Classical electron orbits in bilayer graphene at 1 T, one valley. Each is scaled by $R$, the radius in the plain two-band model. The purple orbit gets rounder from left to right. Is the warping dying out?

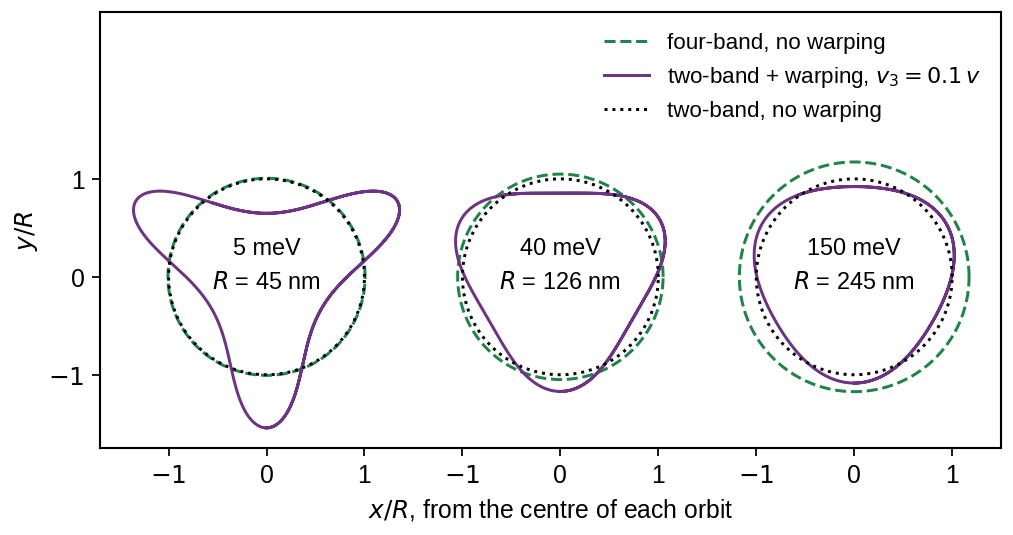

Back to nanometres. On the left, purple reaches about 1.55 below the centre and 0.65 above it. The difference is 0.9, times 45 nm: 40 nm. In the middle I read 1.17 and 0.86, so $0.31\times126\approx39$ nm. The same lopsidedness, on a much bigger orbit!

Quick reason: the orbit is the constant-energy contour in momentum, turned by 90° and divided by $eB$. Along its symmetry axis the skew hopping (velocity $v_3=0.1v$) lowers the energy on one side and raises it on the other:

$$E=\frac{p_{\rm long}^2}{2m}-v_3p_{\rm long}=\frac{p_{\rm short}^2}{2m}+v_3p_{\rm short}$$

So $p_{\rm long}-p_{\rm short}=2mv_3$, with no $E$ left in it. With $m=\gamma_1/2v^2$, interlayer coupling $\gamma_1=0.4$ eV and $v=10^6$ m/s, dividing by $eB$ gives 40 nm. The right-hand orbit should then have a top-bottom difference of $40/245\approx0.16$. Checked with a ruler: it does.

Now green, which keeps all four bands but no warping. Its radius is $\sqrt{1+E/\gamma_1}$, so the excess is roughly $E/2\gamma_1$: 0.6% at 5 meV, hidden under the dots. This one grows with energy, while warping's share shrinks.

Where do they trade places? Compare how far each pushes the bottom of the orbit beyond the dotted circle. For warping that is about half the lopsidedness, $20\text{ nm}/R$:

$$\frac{v_3}{2v}\sqrt{\frac{\gamma_1}{E}}\approx\frac{E}{2\gamma_1}\;\Rightarrow\;E\approx\gamma_1\left(\frac{v_3}{v}\right)^{2/3}\approx 86\text{ meV}$$

Each is then about 10%. The bottom edges agree: the outermost curve changes colour between the middle and right-hand orbits.

For my notes: at a few meV, keep warping and forget the extra bands. Around 90 meV, keep both, in one calculation; here each was added alone.